# Logarithmic velocity, exchange energy and compressibility of graphene

Exchange with the filled Dirac sea increases the electron velocity in graphene by a term logarithmic in the wave number. The same logarithm gives added carriers a positive exchange energy and raises $d\mu/dn$, the derivative of the chemical potential with respect to the carrier density. A metal gate at distance $d$ cuts the logarithm off at the wave number $1/d$.

## Premises and conventions

**Bands.** Graphene is modelled as a clean sheet at zero temperature with $g=4$ flavours (spin and valley). Each has the Hamiltonian $\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ for $k<\Lambda$, where $\boldsymbol\sigma=(\sigma_x,\sigma_y)$ are Pauli matrices, $v$ is the bare velocity and $\Lambda$ is a cutoff. The bands $\tau=\pm1$ have energies $\tau\hbar vk$ and projectors $P_\tau=(1+\tau\,\boldsymbol\sigma\cdot\hat{\mathbf k})/2$. The symbol $\int_{\mathbf k}$ means $\int d^2k/(2\pi)^2$.

**Filling.** The lower band is full. The upper band holds $n>0$ carriers per unit area, shared equally among the flavours, so that $k_F=\sqrt{\pi n}$. The bare Fermi energy is $E_F=\hbar vk_F$.

**Interaction.** The sheet lies in a uniform dielectric of relative permittivity $\kappa$, parallel to an ideal metal gate. With $e_*^2=e^2/(4\pi\varepsilon_0\kappa)$ in SI units, a charge and its image give the pair potential and its Fourier transform

$$U(r)=\frac{e_*^2}{r}-\frac{e_*^2}{\sqrt{r^2+4d^2}},\qquad V(q)=\frac{2\pi e_*^2}{q}\left(1-e^{-2qd}\right).\tag{1}$$

The sheet without a gate is the limit $d\to\infty$. The interaction conserves flavour and equals $\frac12\iint U\,\delta n\,\delta n$, where $\delta n$ is the density operator measured from neutrality. The coupling constant is $\alpha=e_*^2/(\hbar v)$. The electrostatic (Hartree) energy is kept separate from $\mu$.

**Orders.** Results 1 to 3 are of first order in $\alpha$, and result 4 is in the random-phase approximation (RPA). We take $k,k_F\ll\Lambda$ and $\Lambda d\gg1$, and drop terms that vanish as $k^2/\Lambda^2$ or exponentially in $\Lambda d$. The sign $\simeq$ means "to leading logarithm": bounded terms are dropped beside

$$\mathcal L(k)=\ln\frac{\Lambda}{\max(k,\,1/d)}.\tag{2}$$

## Results

**1. Velocity.** The bands of the neutral sheet are $\pm\hbar v(k)k$, with

$$v(k)=v\left[1+\frac{\alpha}{4}L(k)\right],\qquad L(k)=\ln\frac{4\Lambda}{k}-\frac12-I_0K_0-I_1K_1\simeq\mathcal L(k).\tag{3}$$

The modified Bessel functions $I_m$ and $K_m$ have the argument $kd$. Without a gate $L\simeq\ln(\Lambda/k)$. With a gate $L$ saturates as $k\to0$ at

$$L_0=\ln(2\Lambda d)+\gamma_E-1,\tag{4}$$

where $\gamma_E$ is Euler's constant. With $l=\ln(\Lambda/k)$, the running coupling $\alpha(k)=e_*^2/[\hbar v(k)]$ obeys

$$\frac{d\alpha(k)}{dl}=-\frac{\alpha(k)^2}{4}\,(1-2I_1K_1).\tag{5}$$

The right side is $-\alpha(k)^2/4$ for $kd\to\infty$ and vanishes for $kd\to0$.

**2. Exchange energy.** Measured from the neutral sheet, the exchange energy per carrier is

$$\varepsilon_x\simeq+\frac{\alpha}{6}E_F\,\mathcal L(k_F).\tag{6}$$

**3. Compressibility.** The chemical potential has the slope

$$\frac{d\mu}{dn}\simeq\frac{\hbar v(k_F)}{2}\sqrt{\frac{\pi}{n}}.\tag{7}$$

For large $\mathcal L(k_F)$ this is positive and larger than its free value, so the compressibility $(n^2\,d\mu/dn)^{-1}$ is positive and reduced.

**4. Correlation.** In the RPA the exchange and correlation energy per carrier is $\varepsilon_{xc}\simeq\frac23\eta E_F\mathcal L(k_F)$, with

$$\eta(\alpha)=\frac{\alpha}{\pi}\int_0^{\pi/2}\frac{\cos^2t\;dt}{1+\lambda\cos t},\qquad\lambda=\frac{\pi\alpha}{2}.\tag{8}$$

The number $\eta$ replaces $\alpha/4$ as the coefficient of $\ln\Lambda$ in the energy and in $d\mu/dn$, and $0<\eta<\alpha/4$.

## Proof

### The first-order energy

The unperturbed state is a Slater determinant with the one-body density matrix $\rho(\mathbf k)=P_-+\Theta(k_F-k)P_+$ for each flavour, where $\Theta$ is the unit step. By Wick's theorem, the mean interaction energy per unit area is the Hartree term $V(0)n^2/2$ plus

$$\frac g2\int_{\mathbf k}\int_{\mathbf k'}V(|\mathbf k-\mathbf k'|)\,\mathrm{tr}\{\rho(\mathbf k)[1-\rho(\mathbf k')]\}.$$

Insert $\rho=\frac12+D$. The terms linear in $D$ cancel on interchanging $\mathbf k$ and $\mathbf k'$, and the term without $D$ does not depend on $n$. What remains is the exchange energy

$$E_x=-\frac g2\int_{\mathbf k}\int_{\mathbf k'}V\,\mathrm{tr}[D(\mathbf k)D(\mathbf k')],\qquad D=-\tfrac12\boldsymbol\sigma\cdot\hat{\mathbf k}+\Theta(k_F-k)P_+.\tag{9}$$

A small change of occupation changes it by $g\int_{\mathbf k}\mathrm{tr}[\Sigma\,\delta D]$, which defines the exchange self-energy

$$\Sigma(\mathbf k)=-\int_{\mathbf k'}V(|\mathbf k-\mathbf k'|)\,D(\mathbf k').\tag{10}$$

### The logarithm of the neutral sheet

At neutrality $D=-\frac12\boldsymbol\sigma\cdot\hat{\mathbf k}$. Let $\theta$ be the angle between $\mathbf k$ and $\mathbf k'$. The component of $\hat{\mathbf k}'$ perpendicular to $\mathbf k$ is odd in $\theta$ and integrates to zero, so

$$\Sigma=\boldsymbol\sigma\cdot\hat{\mathbf k}\,S(k),\qquad S(k)=\frac12\int_{k'<\Lambda}\frac{d^2k'}{(2\pi)^2}\,V(|\mathbf k-\mathbf k'|)\cos\theta.\tag{11}$$

This has the matrix structure of the free Hamiltonian. The eigenvectors are therefore unchanged, and the energies become $\pm(\hbar vk+S)$. Writing $S=e_*^2kL/4$ gives the first formula of (3), and it remains to find $L$.

Take first the direct term $2\pi e_*^2/q$ of $V$. Put $k'=xk$ and $|\mathbf k-\mathbf k'|=ks$, with $s=\sqrt{1+x^2-2x\cos\theta}$. Its contribution to $L$ is

$$L_{\rm dir}=\frac1\pi\int_0^{\Lambda/k}x\,dx\int_0^{2\pi}\frac{\cos\theta}{s}\,d\theta.$$

The singularity at $s=0$ is integrable in two dimensions. For $x>1$ the Legendre expansion gives

$$\frac1s=\frac1x+\frac{\cos\theta}{x^2}+\frac{3\cos^2\theta-1}{2x^3}+\dots$$

The first and third terms are orthogonal to $\cos\theta$, so the angular integral is $\pi/x^2+O(x^{-4})$. The remaining integrand is $1/x+O(x^{-3})$, and

$$L_{\rm dir}=\ln\frac{\Lambda}{k}+c,\tag{12}$$

with a constant $c$ that is fixed below. The logarithm thus comes from the sea states with $k\ll k'\ll\Lambda$.

### The gate

The image term of $V$ decays as $e^{-2qd}$, so for $\Lambda d\gg1$ its integral in (11) may be extended to the whole plane. Write this term as the Fourier transform of $-e_*^2/\sqrt{r^2+4d^2}$ and do the $\mathbf k'$ integral first:

$$\int_{\mathbf k'}e^{i\mathbf k'\cdot\mathbf r}\,\hat{\mathbf k}'=\frac{i\hat{\mathbf r}}{2\pi}\int_0^\infty k'J_1(k'r)\,dk'=\frac{i\hat{\mathbf r}}{2\pi r^2}.$$

Here $J_m$ is a Bessel function, and the radial integral is defined with a factor $e^{-\delta k'}$, $\delta\to0^+$. The integral of $e^{-i\mathbf k\cdot\mathbf r}\,\hat{\mathbf r}\cdot\hat{\mathbf k}$ over the direction of $\mathbf r$ is $-2\pi iJ_1(kr)$. Hence

$$S_{\rm im}=-\frac{e_*^2}{2}\int_0^\infty\frac{J_1(kr)\,dr}{r\sqrt{r^2+4d^2}}=-\frac{e_*^2k}{4}\,(I_0K_0+I_1K_1).\tag{13}$$

The last step uses the recurrence $2J_1(z)/z=J_0(z)+J_2(z)$ and the standard integral

$$\int_0^\infty\frac{J_{2m}(kr)\,dr}{\sqrt{r^2+4d^2}}=I_m(kd)K_m(kd).$$

To fix $c$, evaluate the limit $k\to0$ in two ways. With a gate $V$ has a bounded derivative, so to first order in $k$ we may put $V(|\mathbf k-\mathbf k'|)=V(k')-kV'(k')\cos\theta$ in (11). The angular integral and an integration by parts give

$$S=-\frac{k}{8\pi}\int_0^\Lambda qV'(q)\,dq=\frac{e_*^2k}{4}\left[\int_0^{2\Lambda d}\frac{1-e^{-z}}{z}\,dz-1+e^{-2\Lambda d}\right].$$

The last integral is $\ln(2\Lambda d)+\gamma_E$ up to an exponentially small term, which proves (4).

On the other hand, for $kd\to0$ one has $I_0K_0\to-\ln(kd/2)-\gamma_E$ and $I_1K_1\to\frac12$. Equations (12) and (13) then give $L_0=\ln(\Lambda d/2)+\gamma_E-\frac12+c$. Comparison with (4) yields $c=\ln4-\frac12$, and with it the formula for $L$ in (3).

For $kd\to\infty$ both Bessel products fall as $1/(2kd)$. The difference $L-\mathcal L$ is thus a continuous function of $kd$ with finite limits at both ends. It is therefore bounded, and $L\simeq\mathcal L$.

### The running coupling

With $y=kd$, the Bessel derivatives are $I_0'=I_1$, $K_0'=-K_1$, $I_1'=I_0-I_1/y$ and $K_1'=-K_0-K_1/y$. They give $(I_0K_0+I_1K_1)'=-2I_1K_1/y$, so that

$$\frac{dL}{dl}=-k\frac{dL}{dk}=1-2I_1K_1.\tag{14}$$

At fixed charge $e_*$, equation (3) reads $1/\alpha(k)=1/\alpha+L/4$. Differentiating this with respect to $l$ and using (14) proves (5). Without a gate the coupling keeps decreasing as $k$ falls. With a gate it levels off at $\alpha/(1+\alpha L_0/4)$.

### Chemical potential and exchange energy

Adding carriers changes $D$ by $P_+$ on a thin shell at $k_F$, so $\mu=E_F+\mathrm{tr}[P_+\Sigma]$ at $k=k_F$. The first term of $D$ in (9) contributes $S(k_F)$. The second describes exchange among the carriers and contains the overlap $\mathrm{tr}[P_+(\mathbf k)P_+(\mathbf k')]=(1+\cos\theta)/2$. Scaling $k'=xk_F$ and using $e_*^2k_F=\alpha E_F$ gives

$$\mu=E_F\left[1+\frac\alpha4L(k_F)-\alpha B(k_Fd)\right],\tag{15}$$

$$B(y)=\frac1{4\pi}\int_0^1x\,dx\int_0^{2\pi}d\theta\,(1+\cos\theta)\,\frac{1-e^{-2ys}}{s}.\tag{16}$$

The integrand is non-negative and grows with $y$, so $B$ rises from zero to a limit $B_\infty$. In terms of the complete elliptic integrals $\mathbf K$ and $\mathbf E$ of modulus $x$, the angular integrals of $1/s$ and $\cos\theta/s$ are $4\mathbf K$ and $4(\mathbf K-\mathbf E)/x$. The integrals of $x\mathbf K$, $\mathbf K$ and $\mathbf E$ over $0<x<1$ are $1$, $2G$ and $G+\frac12$, where $G$ is Catalan's constant. Hence

$$B_\infty=\frac1\pi\int_0^1(x\mathbf K+\mathbf K-\mathbf E)\,dx=\frac{G+\frac12}{\pi}.$$

Exchange among the carriers therefore lowers $\mu$ by a bounded multiple of $\alpha E_F$, while exchange with the sea raises it by a logarithmically large multiple.

The exchange energy per carrier is the mean of $\mu-E_F$ as the band is filled from zero density to $n$. Since the density at Fermi wave number $k$ is $k^2/\pi$,

$$\varepsilon_x=\frac{2\alpha\hbar v}{k_F^2}\int_0^{k_F}k^2\left[\frac{L(k)}{4}-B(kd)\right]dk.$$

Both $B$ and $L-\mathcal L$ are bounded, and $\mathcal L(k)-\mathcal L(k_F)$ lies between $0$ and $\ln(k_F/k)$, whose mean with the weight $k^2$ is $\frac13$. To leading logarithm the bracket may thus be replaced by $\mathcal L(k_F)/4$. The factor $2\cdot\frac13\cdot\frac14=\frac16$ then proves (6). Without a gate the same integral gives the constant as well:

$$\varepsilon_x=\frac\alpha6E_F\left[\ln\frac{4\Lambda}{k_F}-\frac16-4B_\infty\right].\tag{17}$$

### Compressibility and capacitance

Differentiate (15), using $dk_F/dn=\frac12\sqrt{\pi/n}$ and (14). With all Bessel functions taken at $y=k_Fd$,

$$\frac{d\mu}{dn}=\frac{\hbar v}{2}\sqrt{\frac\pi n}\;R,\qquad R=1+\frac\alpha4\left[\ln\frac{4\Lambda}{k_F}-\frac32-I_0K_0+I_1K_1\right]-\alpha\,b(y).\tag{18}$$

The factor $R$ is the ratio of $d\mu/dn$ to its free value, and $b=d(yB)/dy$ is

$$b(y)=\frac1{4\pi}\int_0^1x\,dx\int_0^{2\pi}d\theta\,(1+\cos\theta)\left[\frac{1-e^{-2ys}}{s}+2y\,e^{-2ys}\right].\tag{19}$$

With $z=2ys$, the bracket in (19) is $(1-e^{-z}+ze^{-z})/s$. Its numerator vanishes at $z=0$ and has the derivative $(2-z)e^{-z}$, so it is at most $2z$ and at most $1+e^{-2}$. It follows that $0<b\le y$ and $b\le(1+e^{-2})B_\infty$. The difference

$$R-\frac{v(k_F)}{v}=-\frac\alpha4(1-2I_1K_1)-\alpha b$$

is therefore a bounded multiple of $\alpha$, which proves (7).

Without a gate $b\to B_\infty$ by dominated convergence, and with a gate $b\to0$ as $n\to0$. The two limits of $R$ are

$$R_\infty=1+\frac\alpha4\left[\ln\frac{4\Lambda}{k_F}-\frac32-4B_\infty\right]\quad(d\to\infty),\qquad R_0=1+\frac\alpha4L_0\quad(n\to0).\tag{20}$$

The gate also makes the Hartree energy finite. From (1), $V(0)=4\pi e_*^2d=e^2d/(\varepsilon_0\kappa)$. Equilibrium at gate voltage $V_g$ requires $eV_g=\mu+V(0)n$ up to a constant. The capacitance per unit area, $C=e\,dn/dV_g$, is then

$$C=\frac{\varepsilon_0\kappa}{d+d_Q},\qquad d_Q=\frac{\varepsilon_0\kappa}{e^2}\frac{d\mu}{dn}=\frac{R}{8\alpha k_F}.\tag{21}$$

The sheet adds the length $d_Q$ to the dielectric thickness, and exchange multiplies this length by $R$.

### Correlation in the RPA

In this section $\hbar=v=1$, so $e_*^2=\alpha$. The cutoff is placed on the transferred wave number $q$, and the bands in the polarization function are unbounded. The RPA sum of ring diagrams gives the exchange and correlation energy per unit area

$$E_{xc}=\frac12\int_{q<\Lambda}\frac{d^2q}{(2\pi)^2}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\ln[1+V(q)\Pi(q,\omega)].\tag{22}$$

The polarization function at imaginary frequency $i\omega$ is a sum over transitions from occupied to empty states:

$$\Pi=g\int_{\mathbf k}\sum_{\tau,\tau'}n_\tau(k)[1-n_{\tau'}(p)]\,(1+\tau\tau'\cos\varphi)\,f(\tau'p-\tau k),\qquad f(\Delta)=\frac{\Delta}{\Delta^2+\omega^2}.\tag{23}$$

Here $n_\tau$ is the occupation, $\mathbf p=\mathbf k+\mathbf q$, and $\varphi$ is the angle between $\mathbf k$ and $\mathbf p$. Each transition has a positive energy $\Delta$, so $\Pi\ge0$.

**The neutral sheet.** The transitions run from the lower to the upper band. Introduce elliptic coordinates by $k+p=q\cosh u$ and $k-p=q\cos w$, with $u>0$ and $0<w<2\pi$. Then $d^2k=kp\,du\,dw$, and the cosine rule gives $1-\cos\varphi=q^2\sin^2w/(2kp)$. The $w$ integral and the substitution of $q\sinh u$ as variable yield

$$\Pi_0=\frac{gq^2}{8\pi}\int_0^\infty\frac{q\cosh u\;du}{q^2\cosh^2u+\omega^2}=\frac{gq^2}{16\sqrt{q^2+\omega^2}}.\tag{24}$$

**The change on doping.** The carriers open transitions within the upper band and block transitions from the lower band. The restriction $p>k_F$ on the former may be dropped, because $f$ is odd and pairs of states inside the Fermi disc cancel. Thus

$$\delta\Pi=g\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\left[(1+\cos\varphi)f(p-k)-(1-\cos\varphi)f(p+k)\right].\tag{25}$$

Split the $q$ integral at $Q$, a fixed large multiple of $k_F$. Since $\Pi$ and $\Pi_0$ are non-negative, the logarithm in (22) changes on doping by at most $V|\delta\Pi|$. Since $\int|f|\,d\omega=\pi$, equation (25) gives $\int|\delta\Pi|\,d\omega/2\pi\le n$. The region $q<Q$ therefore contributes at most $\alpha nQ/2$ in magnitude, which contains no logarithm.

For $q>Q$, expand in $k$, with $\theta$ now the angle between $\mathbf k$ and $\mathbf q$. To first order $p=q+k\cos\theta$ and $\cos\varphi=\cos\theta+(k/q)\sin^2\theta$. The bracket in (25) becomes

$$-2kf'(p)+2f(p)\cos\varphi=2f(q)\cos\theta+2k\sin^2\theta\left[\frac{f(q)}{q}-f'(q)\right]+O(k^2).$$

The first term on the right averages to zero, and $f(q)/q-f'(q)=2q^2/(q^2+\omega^2)^2$. In terms of the kinetic energy density of the carriers, $E_0=\frac23nE_F$,

$$\delta\Pi=\frac{2q^2E_0}{(q^2+\omega^2)^2}.\tag{26}$$

Higher orders in $k$, and higher powers of $\delta\Pi$ in (22), carry further factors of $k_F/q$. Their $q$ integrals converge at large $q$ and add no logarithm.

**The coefficient.** To first order in $\delta\Pi$, the logarithm in (22) changes by $V\delta\Pi/(1+V\Pi_0)$. Write $V=2\pi\alpha_q/q$ with $\alpha_q=\alpha(1-e^{-2qd})$, and put $\omega=q\tan t$. For $g=4$, equation (24) gives $V\Pi_0=(\pi\alpha_q/2)\cos t$, while $d\omega/(q^2+\omega^2)^2=\cos^2t\,dt/q^3$. With the definition (8),

$$\delta E_{xc}\simeq E_0\int_Q^\Lambda\frac{dq}{q}\,\eta(\alpha_q).\tag{27}$$

Differentiating (8) shows that $0<d\eta/d\alpha\le\frac14$. Hence $\eta(\alpha_q)\le\alpha qd/2$, and wave numbers below $1/d$ add a bounded amount to the integral. Above $1/d$, $\eta(\alpha_q)$ differs from $\eta(\alpha)$ by at most $\alpha e^{-2qd}/4$, which also adds a bounded amount. Therefore $\delta E_{xc}\simeq\eta E_0\mathcal L(k_F)$, and division by $n$ gives the stated $\varepsilon_{xc}$.

The cutoff enters as $\eta E_0\ln\Lambda$. Two derivatives with respect to $n$ turn this term into $\eta\ln\Lambda$ times the free value of $d\mu/dn$.

Setting $\lambda=0$ in (8) gives $\alpha/4$ and recovers (6). For $\lambda>0$ the denominator exceeds one, so $0<\eta<\alpha/4$: correlation reduces the coefficient and leaves its sign unchanged. This proves result 4.

Expanding the denominator gives $\eta=\alpha/4-\alpha^2/3+O(\alpha^3)$. For a closed form, divide $\cos^2t$ by $1+\lambda\cos t$ and use $\int_0^{\pi/2}dt/(1+\lambda\cos t)=\arccos\lambda/\sqrt{1-\lambda^2}$, which holds for $\lambda<1$:

$$\eta=\frac{2}{\pi^2}\left[1-\frac{\pi}{2\lambda}+\frac{\arccos\lambda}{\lambda\sqrt{1-\lambda^2}}\right].\tag{28}$$

## Numerical illustration: a channel near a metal gate

Consider a model graphene channel at a distance $d$ = 2 nm from its gate. The assumed parameters are a bare velocity $v$ = 1.0 × 10⁶ m/s, a cutoff $\Lambda$ = 10 nm⁻¹ and a permittivity $\kappa$ = 8. The results below belong to this model.

The coupling is $\alpha$ = 0.273, and $\Lambda d$ = 20. Equation (4) gives $L_0$ = 3.27. The velocity of the neutral sheet therefore saturates at 1.22 × 10⁶ m/s, and the running coupling levels off at 0.224.

The table lists the first-order results for four carrier densities. The velocity follows from (3), $R$ from (18) and (19), $R_\infty$ from (20), and $d_Q$ from (21).

| $n$ (cm⁻²) | $k_Fd$ | $v(k_F)/v$, with gate | $R$, with gate | $R_\infty$, no gate | $d_Q$ (nm), with gate |
|---|---|---|---|---|---|
| 1.0 × 10⁹ | 0.0112 | 1.223 | 1.220 | 1.381 | 99.5 |
| 1.0 × 10¹⁰ | 0.0354 | 1.223 | 1.214 | 1.302 | 31.3 |
| 1.0 × 10¹¹ | 0.112 | 1.223 | 1.195 | 1.223 | 9.74 |
| 1.0 × 10¹² | 0.354 | 1.219 | 1.148 | 1.145 | 2.96 |

At all four densities $d\mu/dn$ exceeds its free value. At the highest density the gated and ungated factors agree to within one percent. Without the gate, each tenfold decrease of the density adds $(\alpha/8)\ln10$ = 0.0787 to $R_\infty$. With the gate, $R$ rises toward the finite limit $R_0$ = 1.223.

How does the gate change the growth of $d\mu/dn$ over its free value as the density falls? The plot shows the ungated factor $R_\infty$ and the gated velocity ratio $v(k_F)/v$ as curves, and the four tabulated values of $R$ as points, for $\alpha$ = 0.273, $\Lambda$ = 10 nm⁻¹ and $d$ = 2 nm. Toward low density $R_\infty$ keeps rising logarithmically, while the gated $R$ stays below $v(k_F)/v$ and levels off with it at $R_0$.

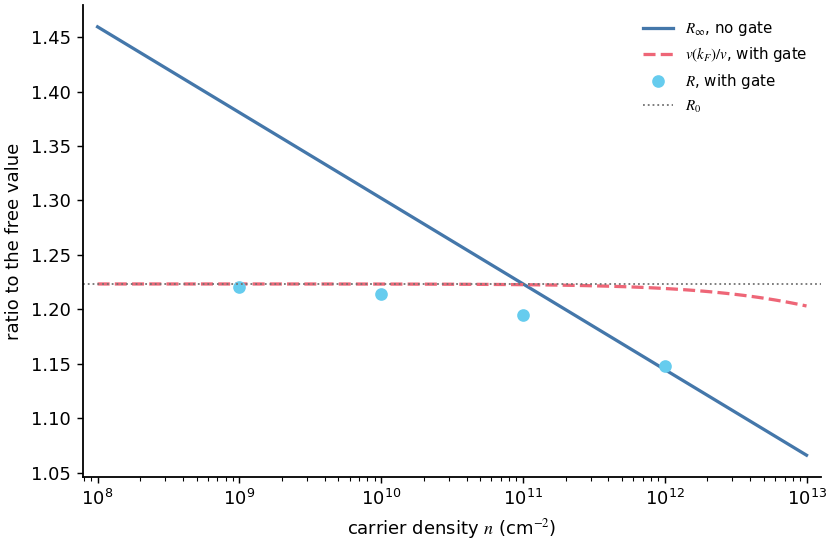

For the RPA, $\lambda$ = 0.430, and (28) gives $\eta$ = 0.0503, compared with $\alpha/4$ = 0.0684. Correlation thus reduces the coefficient of the logarithm to 74 percent of its exchange value. For $k_Fd\ll1$, the leading-logarithm increase of the carrier energy relative to $E_0$ falls from $(\alpha/4)\ln(\Lambda d)$ = 0.205 to $\eta\ln(\Lambda d)$ = 0.151.